\section*{Point-charge crystal-field splitting of a $d$ level in octahedral, tetrahedral and cubic sites}

\subsection*{Statement}

An electron of charge $-e$ occupies a $d$ level of an impurity at the origin. Equal point charges $-Ze$, with $Z>0$, sit at distance $a$ from it. SI units are used; replacing $4\pi\varepsilon_0$ by 1 gives the Gaussian form. Define the energy
\begin{equation}
K=\frac{Ze^2\langle r^4\rangle}{4\pi\varepsilon_0\,a^5},
\qquad
\langle r^4\rangle=\int_0^\infty r^4\,|R_d(r)|^2\,r^2\,dr ,
\label{eq:K}
\end{equation}
where $R_d$ is the normalised radial function. Six charges in an octahedron split the level into a doublet $e_g$ and a triplet $t_{2g}$. Measured from the mean of the five energies,
\begin{equation}
E(e_g)=+6Dq,\qquad E(t_{2g})=-4Dq,\qquad
Dq_{\rm oct}=\frac{K}{6}=\frac{Ze^2\langle r^4\rangle}{4\pi\varepsilon_0\,6a^5}.
\label{eq:main}
\end{equation}
The same expressions $+6Dq$ and $-4Dq$ hold for the doublet and the triplet in the other two sites, with a negative $Dq$. At equal $Z$, $a$ and $\langle r^4\rangle$,
\begin{equation}
Dq_{\rm tet}=-\frac49\,Dq_{\rm oct},\qquad
Dq_{\rm cube}=-\frac89\,Dq_{\rm oct}.
\label{eq:ratios}
\end{equation}
At fixed $Z$ and $\langle r^4\rangle$, each site obeys
\begin{equation}
\frac{d\ln|10Dq|}{d\ln a}=-5 .
\label{eq:log}
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Site & Charges & $Dq$ & Lower level\\
\hline
Octahedron & 6 & $K/6$ & triplet $t_{2g}$\\
Tetrahedron & 4 & $-2K/27$ & doublet $e$\\
Cube & 8 & $-4K/27$ & doublet $e_g$
\end{tabular}
\end{center}

The subscript $g$ is dropped for the tetrahedron, which has no inversion centre.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The five $d$ states share one radial function $R_d(r)$, which vanishes for $r\ge b$ with some $b<a$. The electron therefore stays inside the sphere that carries the charges.
\item The charges act through the vacuum Coulomb law. Their potential energy is treated in first order, as a matrix within the five $d$ states. Spin--orbit coupling is left out.
\item The octahedral charges lie on the axes $\pm x,\pm y,\pm z$. The cubic charges lie at the corners of a cube with edges parallel to these axes. The tetrahedral charges occupy four alternate corners of such a cube.
\end{enumerate}

Let $\mathbf n=(x,y,z)$ denote a unit vector from here on, so that $x^2+y^2+z^2=1$. The real angular functions are
\begin{equation}
\begin{aligned}
&\sqrt{\tfrac{15}{4\pi}}\,xy,\quad
\sqrt{\tfrac{15}{4\pi}}\,yz,\quad
\sqrt{\tfrac{15}{4\pi}}\,zx,\\
&\sqrt{\tfrac{15}{16\pi}}\,(x^2-y^2),\quad
\sqrt{\tfrac{5}{16\pi}}\,(3z^2-1).
\end{aligned}
\label{eq:dfun}
\end{equation}
The first three form the triplet and the last two the doublet.

\subsection*{Proof}

\paragraph{Step 1: expansion of the potential energy.}
Let $\mathbf n_i$ be the unit vector towards charge $i$, and let $N$ be the number of charges. Electron and charges are both negative, so the energy is repulsive. For $r<a$ the generating function of the Legendre polynomials gives
\begin{equation}
V(r\mathbf n)=\frac{Ze^2}{4\pi\varepsilon_0}\sum_{i=1}^{N}\frac{1}{|r\mathbf n-a\mathbf n_i|}
=\frac{Ze^2}{4\pi\varepsilon_0}\sum_{k=0}^{\infty}\frac{r^k}{a^{k+1}}
\sum_{i=1}^{N}P_k(\mathbf n\cdot\mathbf n_i).
\label{eq:expand}
\end{equation}
The series converges uniformly for $r\le b$, so its matrix elements may be taken term by term.

\paragraph{Step 2: the terms that can split the level.}
A product of two $d$ functions is even under $\mathbf n\to-\mathbf n$, whereas $P_k$ with odd $k$ is odd. All odd terms therefore integrate to zero. This includes the term $k=3$ of the tetrahedron.

The product of two angular functions of degree 2 contains spherical harmonics of degree at most 4. By orthogonality all terms with $k>4$ integrate to zero as well. The terms $k=0,2,4$ are left.

The term $k=0$ is the constant $NZe^2/(4\pi\varepsilon_0a)$. It shifts all five states equally.

For $k=2$, use $P_2(u)=(3u^2-1)/2$. In each of the three arrangements the sum of squared projections is
\begin{equation}
\sum_i(\mathbf n\cdot\mathbf n_i)^2=\frac N3 .
\label{eq:second}
\end{equation}
For the octahedron this sum is $2(x^2+y^2+z^2)=2$. For the tetrahedron and the cube, the components of $\mathbf n_i$ are $\pm1/\sqrt3$; the mixed products cancel in the sum, and the squares give $N/3$. Hence $\sum_iP_2=(N-N)/2=0$. The splitting comes entirely from $k=4$.

\paragraph{Step 3: the fourth-degree sum for each site.}
Write
\begin{equation}
S=x^4+y^4+z^4,\qquad G=S-\frac35,\qquad P_4(u)=\frac{35u^4-30u^2+3}{8}.
\label{eq:G}
\end{equation}
For the octahedron $\sum_iu_i^4=2S$ and $\sum_iu_i^2=2$, where $u_i=\mathbf n\cdot\mathbf n_i$. Thus
\begin{equation}
\sum_{\rm oct}P_4=\frac{70S-60+18}{8}=\frac{35}{4}\,G .
\label{eq:oct}
\end{equation}

For the tetrahedron take $\mathbf n_i=(s_x,s_y,s_z)/\sqrt3$, with signs $s=\pm1$ whose product is $+1$. There are four such sets of signs. Put
\begin{equation}
q=s_xs_y\,xy+s_ys_z\,yz+s_zs_x\,zx .
\end{equation}
Then $3u_i^2=1+2q$ and $9u_i^4=1+4q+4q^2$. Summed over the four charges, $q$ gives zero. In $q^2$ the cross terms carry a factor such as $s_xs_z$ and also cancel, so
\begin{equation}
\sum_{\rm tet}q^2=4(x^2y^2+y^2z^2+z^2x^2)=2(1-S).
\end{equation}
The last equality follows from squaring $x^2+y^2+z^2=1$. Therefore
\begin{equation}
\sum_{\rm tet}u_i^4=\frac{4+8(1-S)}{9}=\frac{12-8S}{9},
\end{equation}
and, with $\sum_iu_i^2=4/3$,
\begin{equation}
\sum_{\rm tet}P_4=\frac18\left[\frac{35(12-8S)}{9}-40+12\right]
=-\frac{35}{9}\,G .
\label{eq:tet}
\end{equation}

The cube consists of this tetrahedron and its image under inversion. Since $P_4$ is even, both halves contribute equally:
\begin{equation}
\sum_{\rm cube}P_4=-\frac{70}{9}\,G .
\label{eq:cube}
\end{equation}
Every site thus has $\sum_iP_4=A\,G$, with $A=35/4$, $-35/9$ and $-70/9$ in turn. The splitting part of the potential energy is
\begin{equation}
V_4=\frac{Ze^2}{4\pi\varepsilon_0}\,A\,G\,\frac{r^4}{a^5} .
\label{eq:V4}
\end{equation}

\paragraph{Step 4: the matrix of $G$ is diagonal.}
The function $G$ is unchanged when the sign of any coordinate is reversed and when coordinates are permuted. Each of $xy$, $yz$, $zx$ is odd in a different pair of coordinates, while the doublet functions are even in all three. Every off-diagonal element that involves a triplet function therefore vanishes. The exchange $x\leftrightarrow y$ reverses $x^2-y^2$ and preserves $3z^2-1$, so the element between these two vanishes too. Cyclic permutation of the coordinates makes the three triplet elements equal.

\paragraph{Step 5: averages over the sphere.}
Let an overbar denote the average over all directions. For non-negative integers $i,j,k$ with $n=i+j+k$,
\begin{equation}
\overline{x^{2i}y^{2j}z^{2k}}=\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2n+1)!!},\qquad (-1)!!=1 .
\label{eq:moments}
\end{equation}
To prove this, take three independent standard normal variables as the components of a vector of length $\rho$. The mean of the product of their powers is the numerator. Length and direction are independent, so the same mean equals $\overline{x^{2i}y^{2j}z^{2k}}$ times the mean of $\rho^{2n}$, which is $(2n+1)!!$ in three dimensions.

The averages needed are
\begin{equation}
\overline{x^8}=\frac19,\quad
\overline{x^6y^2}=\frac1{63},\quad
\overline{x^4y^4}=\frac1{105},\quad
\overline{x^4y^2z^2}=\frac1{315}.
\end{equation}
They combine to
\begin{equation}
\overline{x^2y^2S}=\frac2{63}+\frac1{315}=\frac{11}{315},\qquad
\overline{x^4S}=\frac19+\frac2{105}=\frac{41}{315}.
\end{equation}

\paragraph{Step 6: the diagonal elements.}
An integral over solid angle is $4\pi$ times the average. For the triplet function $xy$ the squared function in (\ref{eq:dfun}) gives
\begin{equation}
\langle G\rangle_{t_2}=15\,\overline{x^2y^2S}-\frac35
=\frac{11}{21}-\frac35=-\frac{8}{105}.
\label{eq:Gt}
\end{equation}
For $x^2-y^2$ expand $(x^2-y^2)^2=x^4+y^4-2x^2y^2$:
\begin{equation}
\langle G\rangle_{x^2-y^2}=\frac{15}{4}\left(2\,\overline{x^4S}-2\,\overline{x^2y^2S}\right)-\frac35
=\frac57-\frac35=\frac{12}{105}.
\label{eq:Ge}
\end{equation}
By the addition theorem the five squared functions sum to the constant $5/(4\pi)$. The five diagonal elements therefore sum to five times $\overline G$. Equation (\ref{eq:moments}) gives $\overline{x^4}=1/5$, so $\overline G=3/5-3/5=0$. The element of $3z^2-1$ follows as
\begin{equation}
\langle G\rangle_{3z^2-1}=-\frac{12}{105}+3\cdot\frac{8}{105}=\frac{12}{105}.
\end{equation}
The two doublet states are degenerate, and the mean of the five energies is not moved by $V_4$.

\paragraph{Step 7: energies and ratios.}
Taking the radial average of (\ref{eq:V4}) replaces $r^4$ by $\langle r^4\rangle$. With $K$ from (\ref{eq:K}),
\begin{equation}
E(e)=\frac{12}{105}AK=6Dq,\qquad
E(t_2)=-\frac{8}{105}AK=-4Dq,\qquad
Dq=\frac{2A}{105}\,K .
\label{eq:general}
\end{equation}
Insertion of $A=35/4$ gives $Dq_{\rm oct}=K/6$, which is (\ref{eq:main}). The other two values of $A$ give $-2K/27$ and $-4K/27$. Division by $K/6$ yields the factors $-4/9$ and $-8/9$ of (\ref{eq:ratios}).

\paragraph{Step 8: dependence on distance.}
With $Z$ and $\langle r^4\rangle$ fixed, (\ref{eq:general}) reads $|10Dq|=C\,a^{-5}$ with a positive constant $C$. Hence $\ln|10Dq|=\ln C-5\ln a$, and differentiation with respect to $\ln a$ gives (\ref{eq:log}). For a finite change from $a$ to $(1-s)a$, the splitting is multiplied by $(1-s)^{-5}$. This completes the proof.

\subsection*{Illustration: Co$^{2+}$ on the Zn site of ZnO}

The compiled room-temperature lattice constants of wurtzite ZnO are $a_{\rm h}=$ 3.25 \AA{} and $c_{\rm h}=$ 5.207 \AA{} (arXiv:1206.3780). In the wurtzite structure with internal parameter $u$, a cation has one anion neighbour at distance $uc_{\rm h}$ and three at distance $[a_{\rm h}^2/3+(1/2-u)^2c_{\rm h}^2]^{1/2}$. The model assumes that all four distances are equal. Squaring and cancelling $u^2c_{\rm h}^2$ then gives
\begin{equation}
a=uc_{\rm h}=\frac{c_{\rm h}}4+\frac{a_{\rm h}^2}{3c_{\rm h}} .
\label{eq:bond}
\end{equation}
The result is $a=$ 1.978 \AA. The model further assumes that Co$^{2+}$ leaves this distance unchanged and that the four neighbours form a regular tetrahedron. The remaining charges of the crystal are left out.

Each oxygen neighbour is given the assumed charge $-Ze$ with $Z=$ 2. The radial average is assumed to be $\langle r^4\rangle=$ 4 $a_0^4$, where $a_0$ is the Bohr radius. Equations (\ref{eq:main}) and (\ref{eq:ratios}) then give the following model values:

\begin{center}
\begin{tabular}{lc}
Quantity & Value (meV)\\
\hline
$10Dq_{\rm oct}$ at the same $Z$, $a$, $\langle r^4\rangle$ & 497\\
$|10Dq_{\rm tet}|$ & 221\\
Depth of the doublet $e$ below the mean & 133\\
Height of the triplet $t_2$ above the mean & 88.4
\end{tabular}
\end{center}

For seven $d$ electrons in the assumed filling $e^4t_2^3$, the crystal-field energies sum to $4(6Dq_{\rm tet})+3(-4Dq_{\rm tet})=12Dq_{\rm tet}$. This places the sum 265 meV below its value for an unsplit level at the same mean energy.

If the four distances shrink by the fraction $s=$ 0.01 at fixed $Z$ and $\langle r^4\rangle$, the splitting is multiplied by $(1-s)^{-5}=$ 1.052. It becomes 232 meV in this model.

Step 8 is illustrated by the splitting $|10Dq|$ of the three sites, plotted against the distance $a$ on logarithmic axes at fixed $Z=$ 2 and $\langle r^4\rangle=$ 4 $a_0^4$. The curves are parallel straight lines of slope $-5$, with the octahedron highest and the tetrahedron lowest. The vertical line marks the ZnO model distance of 1.978 \AA.

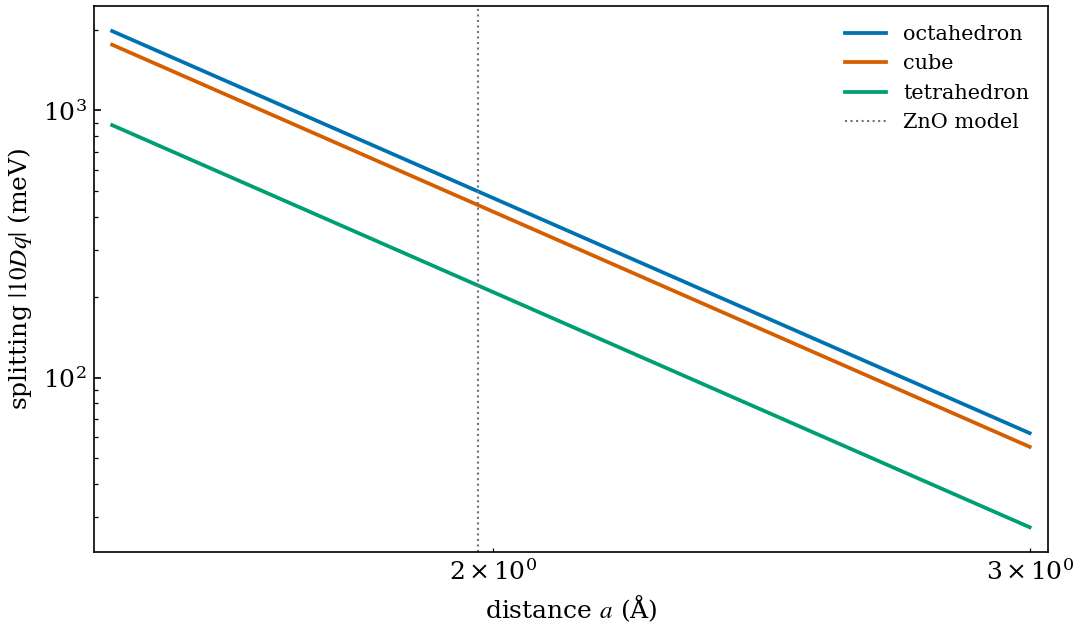

